# Energy broadening can raise selectivity above both thresholds

Two materials etched by the same ions, each with a yield linear in the square root of the ion energy, respond unequally when the energy distribution is broadened at fixed mean. As long as no ion falls below the higher of the two thresholds, both yields drop, and the material with the higher threshold loses the larger fraction. The selectivity toward the material with the lower threshold therefore rises. For thresholds $E_1<E_2$ and a narrow distribution of mean $\bar E$ and variance $v$, the logarithm of the yield ratio rises by

$$
\frac{v}{8\bar E^{3/2}}\left[\frac{1}{\sqrt{\bar E}-\sqrt{E_2}}-\frac{1}{\sqrt{\bar E}-\sqrt{E_1}}\right]
$$

to leading order in the width.

## 1. Premises and conventions

Index 1 denotes the material to be removed and index 2 the material to be preserved. The yield $Y_i(E)$ is the mean number of formula units of material $i$ removed per incident ion of energy $E$.

**P1. Yield law.** Each material has a threshold $E_i$ and a prefactor $A_i>0$, with

$$
Y_i(E)=A_i\max\left(\sqrt E-\sqrt{E_i},\,0\right),\qquad 0<E_1<E_2 . \tag{1}
$$

Deposition and removal without ion impact are taken to be zero.

**P2. Independent impacts.** One ion species arrives at normal incidence on flat surfaces. The contributions of individual ions add, and $A_i$ and $E_i$ depend neither on time nor on the energy distribution. For a chemically assisted etch, this means that the state of each surface, including its coverage by reactant, is held fixed.

**P3. Common distribution.** Both surfaces receive the same time-averaged ion flux $\Gamma$ with the same normalised energy distribution $f(E)$. Here $f(E)\,dE$ is the fraction of the ions arriving during a whole bias period that have energies within $dE$ of $E$, and $f$ may contain discrete levels. Averages and central moments are written

$$
\langle g\rangle=\int g(E)f(E)\,dE,\qquad \bar E=\langle E\rangle,\qquad \mu_k=\langle (E-\bar E)^k\rangle,\qquad v=\mu_2 .
$$

**P4. Fixed mean.** Distributions are compared at equal $\Gamma$ and equal $\bar E$, and hence at equal ion power per unit area. The reference is a beam in which every ion has the energy $\bar E$.

**P5. Both thresholds cleared.** All ion energies lie in a finite window $a\le E\le b$ with $a\ge E_2$, and the mean satisfies $\bar E>E_2$.

We define the selectivity $S$ and the logarithmic gain $G$ by

$$
S=\frac{\langle Y_1\rangle}{\langle Y_2\rangle},\qquad S_0=\frac{Y_1(\bar E)}{Y_2(\bar E)},\qquad G=\ln\frac{S}{S_0}. \tag{2}
$$

If material $i$ contains $n_i$ formula units per unit volume, its surface recedes at the speed $\Gamma\langle Y_i\rangle/n_i$. The ratio of the etch speeds is then $(n_2/n_1)S$. The constant factor cancels in $G$, so $G$ is also the change in the logarithm of the etch-speed ratio.

We use the abbreviations

$$
s=\sqrt{\bar E},\qquad s_i=\sqrt{E_i},\qquad d_i=s-s_i .
$$

The quantity $d_i$ is the margin by which the reference beam clears threshold $i$ on the square-root scale. P1 and P5 give $d_1>d_2>0$, with $d_1-d_2=s_2-s_1$.

## 2. Both yields depend on one average

Under P5 the first argument of the maximum in Eq. (1) is non-negative for every ion and for both materials. Each yield is then a linear function of $\sqrt E$ over the whole window. By P2 the mean yield is the average of Eq. (1) over $f$, and by P3 the same average of $\sqrt E$ enters for both materials. We call this average $m$, and we call its shortfall from the reference value $\Delta$:

$$
m=\langle\sqrt E\rangle,\qquad \Delta=s-m .
$$

The mean yields become

$$
\langle Y_i\rangle=A_i(m-s_i)=A_i(d_i-\Delta). \tag{3}
$$

The shape of the distribution thus acts on both yields through the single number $\Delta$. The reference beam has $\Delta=0$, so that $S_0=A_1d_1/(A_2d_2)$.

No ion lies below $E_2$, and $\bar E>E_2$ requires a nonzero fraction of the ions to lie above it. It follows that $m>s_2$, or equivalently $\Delta<d_2$. Both mean yields are therefore positive, and the logarithm in Eq. (2) is defined.

## 3. Broadening lowers the mean square root

Expanding the square $(\sqrt E-s)^2=E-2s\sqrt E+\bar E$ and solving for $\sqrt E$ gives the identity

$$
\sqrt E=s+\frac{E-\bar E}{2s}-\frac{(\sqrt E-s)^2}{2s}. \tag{4}
$$

The first two terms on the right form the tangent to the square root at $\bar E$. The last term is the distance by which the square root lies below that tangent.

On averaging Eq. (4), the linear term vanishes because $\langle E-\bar E\rangle=0$. With $\sqrt E-s=(E-\bar E)/(\sqrt E+s)$, what remains is

$$
\Delta=\frac{\langle(\sqrt E-s)^2\rangle}{2s}=\frac{1}{2s}\left\langle\frac{(E-\bar E)^2}{(\sqrt E+s)^2}\right\rangle . \tag{5}
$$

The averaged quantity is positive at every energy other than $\bar E$. Hence $\Delta>0$ for every distribution with $v>0$: the ions above the mean add less to $m$ than the ions below the mean take away.

Within the window, the denominator in Eq. (5) lies between $(s+\sqrt a)^2$ and $(s+\sqrt b)^2$. Replacing it by each of these constants leaves the average of $(E-\bar E)^2$, which is $v$, and gives

$$
\frac{v}{2s(s+\sqrt b)^2}\le\Delta\le\frac{v}{2s(s+\sqrt a)^2}. \tag{6}
$$

## 4. The sign of the gain at any width

By Eq. (3), broadening multiplies yield $i$ by $1-\Delta/d_i$. The fractional loss $\Delta/d_i$ is larger for material 2, because the same shortfall is taken from a smaller margin. Inserting the two factors into Eq. (2) gives the closed form

$$
G=\ln\left(1-\frac{\Delta}{d_1}\right)-\ln\left(1-\frac{\Delta}{d_2}\right). \tag{7}
$$

The prefactors $A_1$ and $A_2$ have cancelled, so they set the size of $S_0$ without affecting the relative gain. Exponentiating Eq. (7) and subtracting one gives

$$
\frac{S}{S_0}-1=\frac{d_2(d_1-\Delta)-d_1(d_2-\Delta)}{d_1(d_2-\Delta)}=\frac{(s_2-s_1)\,\Delta}{d_1(d_2-\Delta)} . \tag{8}
$$

In the last expression $s_2-s_1$ is positive by P1, $\Delta$ is positive by Section 3, and $d_2-\Delta$ is positive by Section 2. **Under P1 to P5, every distribution with nonzero variance has a higher selectivity than the single-energy beam of the same mean.** The numerator of Eq. (8) grows with $\Delta$ and the denominator shrinks, so $S$ is a strictly increasing function of $\Delta$.

The conclusion extends to a distribution that is already broad. Let each group of ions with energy $E$ be spread over new energies whose mean within that group is still $E$, with P5 holding afterwards. Equation (5), applied to each group separately, shows that the mean square root of the group cannot rise. Summing over the groups, $m$ cannot rise either, so the additional spreading cannot lower $S$.

## 5. The small-variance law

### Expansion of the shortfall

We measure the width of the window by

$$
w=\frac{\max(\bar E-a,\;b-\bar E)}{\bar E},
$$

and we call a distribution narrow in the sense of the limit $w\to0$ at fixed $\bar E$, $E_1$ and $E_2$. The relative deviation $x=(E-\bar E)/\bar E$ obeys $|x|\le w$, so $|\mu_k|\le(w\bar E)^k$. For $w<1$ the binomial series

$$
\sqrt E=s\sqrt{1+x}=s\left(1+\frac x2-\frac{x^2}{8}+\frac{x^3}{16}-\frac{5x^4}{128}+\dots\right)
$$

converges uniformly on the window and may be averaged term by term. With $\langle x\rangle=0$ and $\langle x^k\rangle=\mu_k/\bar E^k$, the result is

$$
\Delta=\frac{v}{8\bar E^{3/2}}-\frac{\mu_3}{16\bar E^{5/2}}+\frac{5\mu_4}{128\bar E^{7/2}}+O(w^5). \tag{9}
$$

### Expansion of the logarithms

Since $0\le\Delta<d_2<d_1$, both logarithms in Eq. (7) can be expanded with $\ln(1-y)=-\sum_{k\ge1}y^k/k$. Collecting equal powers of $\Delta$ gives

$$
G=\sum_{k=1}^{\infty}\frac{\Delta^k}{k}\left(\frac1{d_2^k}-\frac1{d_1^k}\right)=B\Delta+\frac{\Delta^2}{2}\left(\frac1{d_2^2}-\frac1{d_1^2}\right)+\dots, \tag{10}
$$

where

$$
B=\frac1{d_2}-\frac1{d_1}=\frac{s_2-s_1}{d_1d_2}>0 .
$$

By Eq. (9), $\Delta$ is of order $w^2$, so the terms of Eq. (10) with $k\ge2$ are of order $w^4$ or higher. The contribution of order $w^2$ is $B$ times the first term of Eq. (9). We denote it by $G_v$ and obtain $G=G_v+O(w^3)$, with

$$
\boxed{G_v=\frac{v}{8\bar E^{3/2}}\left[\frac{1}{\sqrt{\bar E}-\sqrt{E_2}}-\frac{1}{\sqrt{\bar E}-\sqrt{E_1}}\right]>0 .} \tag{11}
$$

To this order, distributions of equal mean and equal variance give the same gain whatever their shapes. Written as $G_v=v(s_2-s_1)/(8s^3d_1d_2)$, the gain is seen to vanish as the two thresholds merge. At fixed variance it decreases with rising mean energy, because $s$, $d_1$ and $d_2$ all increase.

### The next terms

Keeping all terms through order $w^4$ in Eqs. (9) and (10) gives $G=G_{(4)}+O(w^5)$, with

$$
G_{(4)}=G_v-\frac{B\mu_3}{16\bar E^{5/2}}+\frac{5B\mu_4}{128\bar E^{7/2}}+\frac{v^2}{128\bar E^3}\left(\frac1{d_2^2}-\frac1{d_1^2}\right). \tag{12}
$$

The third-order term reduces the gain for a distribution skewed toward high energy, $\mu_3>0$, and increases it for the opposite skew.

For a distribution symmetric about its mean, all odd central moments vanish. Every even power of $x$ beyond the constant has a negative coefficient in the binomial series, so in this case $\Delta\ge v/(8\bar E^{3/2})$. Every term of Eq. (10) is non-negative, so $G\ge B\Delta$. Together these inequalities show that $G_v$ is a lower bound on the gain of any symmetric distribution that satisfies P5.

### Bounds on the error

Differentiating Eq. (7) with respect to $\Delta$ and integrating back from zero gives

$$
G=\int_0^{\Delta}\frac{s_2-s_1}{(d_1-t)(d_2-t)}\,dt .
$$

The integrand equals $B$ at $t=0$ and increases with $t$. The integral therefore lies between $\Delta$ times the initial value of the integrand and $\Delta$ times its final value. Dividing by $G_v=Bv/(8s^3)$ and using Eq. (6) for the ratio $\Delta/v$, we find

$$
\left(\frac{2s}{s+\sqrt b}\right)^2\le\frac{G}{G_v}\le\left(\frac{2s}{s+\sqrt a}\right)^2\frac{1}{(1-\Delta/d_1)(1-\Delta/d_2)} . \tag{13}
$$

Both bounds tend to one as $w\to0$. Thus $G/G_v$ is close to one when the window is narrow compared with $\bar E$ and the shortfall $\Delta$ is small compared with the margin $d_2$.

A small variance by itself does not fix the coefficient in Eq. (11). To show this, put a fraction $p$ of the ions at a fixed energy $b$ and the rest at $\bar E-p(b-\bar E)/(1-p)$, which preserves the mean. The variance $v=p(b-\bar E)^2/(1-p)$ vanishes as $p\to0$, while $w$ stays finite. The upper level contributes to Eq. (5) in order $p$ and the lower level in order $p^2$, so $\Delta/v$ tends to $1/[2s(s+\sqrt b)^2]$. The ratio $G/G_v$ then tends to the lower bound in Eq. (13), which is less than one.

## 6. The gain is paid for in yield

Equation (3) has the form of the yield law evaluated at the single energy

$$
E_{\mathrm{eff}}=m^2=\bar E-\left\langle(\sqrt E-m)^2\right\rangle , \tag{14}
$$

where the second equality follows from $\langle(\sqrt E-m)^2\rangle=\langle E\rangle-m^2$. For $v>0$ this energy lies between $E_2$ and $\bar E$. A broadened distribution therefore etches both materials as a single-energy beam of the same flux and of the lower energy $E_{\mathrm{eff}}$ does.

Eliminating $m$ between the two yields in Eq. (3) gives $\langle Y_2\rangle/A_2=\langle Y_1\rangle/A_1-(s_2-s_1)$, and hence

$$
S=\frac{A_1}{A_2}\left[1-\frac{A_1(s_2-s_1)}{\langle Y_1\rangle}\right]^{-1}. \tag{15}
$$

All distributions that satisfy P5 lie on this one curve of selectivity against yield, whatever their means and shapes. If the mean energy is raised after broadening until $\langle Y_1\rangle$ regains its original value, the selectivity returns to $S_0$.

The slope of the curve follows from $d\ln\langle Y_i\rangle/dm=1/(m-s_i)$:

$$
\frac{d\ln S}{d\ln\langle Y_1\rangle}=1-\frac{m-s_1}{m-s_2}=-\frac{s_2-s_1}{m-s_2}. \tag{16}
$$

For a narrow distribution, the fractional gain in selectivity is therefore $(s_2-s_1)/d_2$ times the fractional loss in the yield of material 1, to leading order.

## 7. Gains for specified waveforms

### The largest gain in a given window

Every energy in the window satisfies $(\sqrt E-\sqrt a)(\sqrt b-\sqrt E)\ge0$. Multiplying out gives $(\sqrt a+\sqrt b)\sqrt E\ge E+\sqrt{ab}$, and averaging gives $m\ge(\bar E+\sqrt{ab})/(\sqrt a+\sqrt b)$. Subtracting this from $s$, we obtain

$$
\Delta\le\frac{(s-\sqrt a)(\sqrt b-s)}{\sqrt a+\sqrt b}. \tag{17}
$$

Equality holds when every ion has energy $a$ or $b$, with a fraction $(\bar E-a)/(b-a)$ at $b$ to keep the mean. Since $S$ increases with $\Delta$, this two-level distribution gives the largest selectivity available for the given window and mean.

### Three symmetric waveforms

To connect a waveform with a distribution, we add the premise that the ion flux is constant during the bias period and that ions arriving at time $t$ have a prescribed energy $E(t)$. Averages over $f$ are then time averages over one period. In each of the following cases the energy swings between $\bar E-W$ and $\bar E+W$, the third moment vanishes, and P5 requires $W\le\bar E-E_2$.

**Square wave.** Half of the ions arrive at each extreme, so $v=W^2$, $\mu_4=v^2$, and

$$
m=\tfrac12\left(\sqrt{\bar E+W}+\sqrt{\bar E-W}\right). \tag{18}
$$

**Sinusoid.** For $E=\bar E+W\cos\theta$ with uniformly distributed phase, the averages $\langle\cos^2\theta\rangle=1/2$ and $\langle\cos^4\theta\rangle=3/8$ give $v=W^2/2$ and $\mu_4=3v^2/2$. Writing $E=\bar E+W-2W\sin^2\varphi$ with $\varphi=\theta/2$ turns the average of $\sqrt E$ into a complete elliptic integral of the second kind:

$$
m=\frac2\pi\sqrt{\bar E+W}\int_0^{\pi/2}\sqrt{1-\kappa\sin^2\varphi}\,d\varphi,\qquad \kappa=\frac{2W}{\bar E+W}. \tag{19}
$$

**Triangle wave.** Linear ramps spend equal times in equal energy intervals, so $f=1/(2W)$ within the window. Integration gives $v=W^2/3$, $\mu_4=9v^2/5$, and

$$
m=\frac{(\bar E+W)^{3/2}-(\bar E-W)^{3/2}}{3W}. \tag{20}
$$

## 8. Ions below the higher threshold

We now replace P5 by the weaker condition $a\ge E_1$, keeping $\bar E>E_2$. Equation (3) still holds for material 1. For material 2, the identity $\max(y,0)=y+\max(-y,0)$ with $y=\sqrt E-s_2$ gives $\langle Y_2\rangle=A_2(d_2-\Delta+T)$, so that

$$
S=\frac{A_1}{A_2}\,\frac{d_1-\Delta}{d_2-\Delta+T},\qquad T=\left\langle\max\left(s_2-\sqrt E,\,0\right)\right\rangle\ge0 . \tag{21}
$$

The term $T$ removes the negative yields that the linear formula would assign to ions below $E_2$. At a given $\Delta$ it lowers the selectivity. The inequality $S>S_0$ now reads $d_2(d_1-\Delta)>d_1(d_2-\Delta+T)$, which is equivalent to

$$
T<\frac{s_2-s_1}{d_1}\,\Delta . \tag{22}
$$

Under P5 we have $T=0$, and Eq. (22) reproduces the result of Section 4. When $T$ exceeds the right-hand side, broadening lowers the selectivity.

For the square wave, Eq. (18) gives

$$
\frac{dm}{dW}=\frac14\left(\frac1{\sqrt{\bar E+W}}-\frac1{\sqrt{\bar E-W}}\right)<0
$$

for $W>0$, so $S$ rises with $W$ until the lower level reaches $E_2$. Beyond that point the lower level removes none of material 2, and $\langle Y_2\rangle=\tfrac12A_2(\sqrt{\bar E+W}-s_2)$ increases with $W$. The yield $\langle Y_1\rangle$ continues to decrease, so $S$ falls. Over the range $0\le W\le\bar E-E_1$, the selectivity of the square wave therefore has its maximum at $W=\bar E-E_2$.

## 9. Numerical illustration: silicon against SiO₂ in Cl₂

We model the etching of silicon (material 1) against SiO₂ (material 2) in a Cl₂ plasma at a mean ion energy of 150 eV. The assumed thresholds are $E_1$ = 20 eV and $E_2$ = 50 eV. The assumed prefactors are $A_1$ = 0.2 eV$^{-1/2}$ and $A_2$ = 0.02 eV$^{-1/2}$. Because these four parameters are assumed, the results below belong to the model and are not properties of the two materials.

**Reference beam.** The margins are $d_1$ = 7.775 eV$^{1/2}$ and $d_2$ = 5.176 eV$^{1/2}$. The yields are 1.555 silicon atoms and 0.1035 oxide formula units per ion, giving $S_0$ = 15.02. The bracket in Eq. (11) is $B$ = 0.0646 eV$^{-1/2}$.

**Broadening at fixed variance.** We give the distribution a standard deviation of 50 eV. The leading term of Eq. (9) is then 0.1701 eV$^{1/2}$, and Eq. (11) gives $G_v$ = 0.01098. The table lists the three waveforms at this variance, with $\Delta$ from Eqs. (18) to (20), $G_{(4)}$ from Eq. (12) and $G$ from Eq. (7).

| Waveform | $W$ (eV) | Lowest energy (eV) | $\Delta$ (eV$^{1/2}$) | $G_{(4)}$ | $G$ |
|---|---|---|---|---|---|
| Square | 50.0 | 100.0 | 0.1764 | 0.01167 | 0.01172 |
| Sinusoid | 70.7 | 79.3 | 0.1799 | 0.01186 | 0.01197 |
| Triangle | 86.6 | 63.4 | 0.1823 | 0.01197 | 0.01213 |

The lowest energy exceeds $E_2$ in each row, so P5 holds. Each gain exceeds $G_v$, as derived for symmetric distributions, and the gains increase in the order of the fourth moments. For the square wave, $G/G_v$ = 1.07, within the bounds 0.862 and 1.28 of Eq. (13).

With the square wave, the silicon yield falls by 2.27 % and the oxide yield by 3.41 %. The selectivity rises by 1.18 % to 15.20. By Eq. (14), a single-energy beam at 145.7 eV gives the same two yields.

**Widening the square wave.** The selectivity peaks at $W$ = 100 eV, where the lower level touches the oxide threshold. There $S$ = 15.95, which is 6.17 % above the reference, at the cost of 10.4 % of the silicon yield. At larger amplitudes Eq. (21) applies, and the two sides of Eq. (22) become equal at $W$ = 109 eV, where the selectivity is back at $S_0$. At $W$ = 120 eV the lower level lies between the two thresholds, and $T$ = 0.797 eV$^{1/2}$ exceeds the limit of 0.432 eV$^{1/2}$ set by Eq. (22). The model's selectivity is then 13.85, which is 7.79 % below that of the single-energy beam with the same mean energy.

How far can each waveform be widened before the gain is lost? The plot shows $S$ against $W$ at $\bar E$ = 150 eV with the assumed thresholds and prefactors, together with the small-variance estimate $S_0e^{G_v}$ for the square wave, which lies below the full result as long as P5 holds. The square wave gains most up to its sharp peak at $W$ = 100 eV and then falls steeply through $S_0$, while the sinusoid and the triangle wave reach lower, rounded maxima at larger amplitudes and lose their gain more slowly.

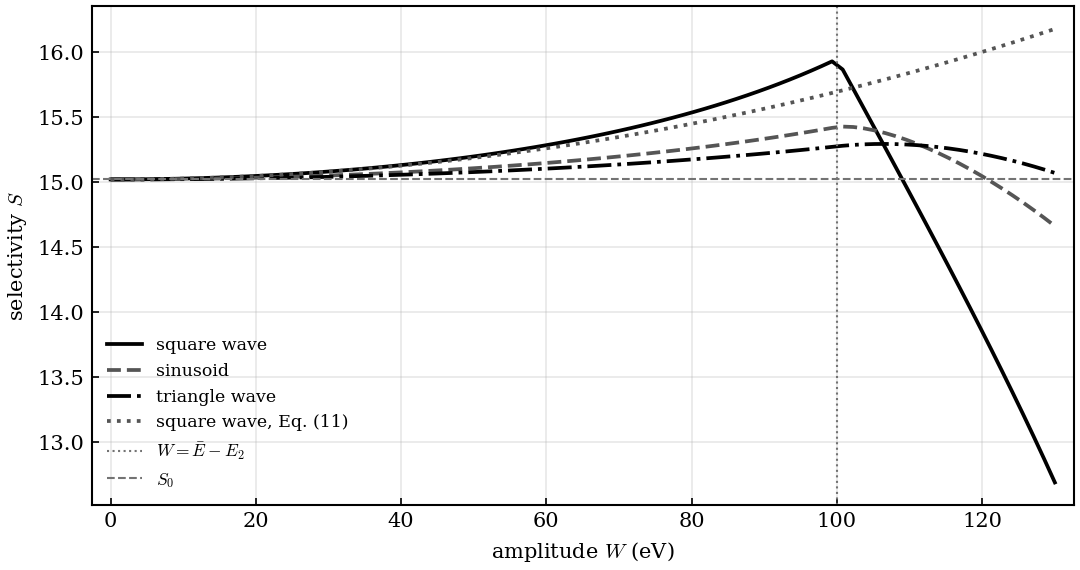

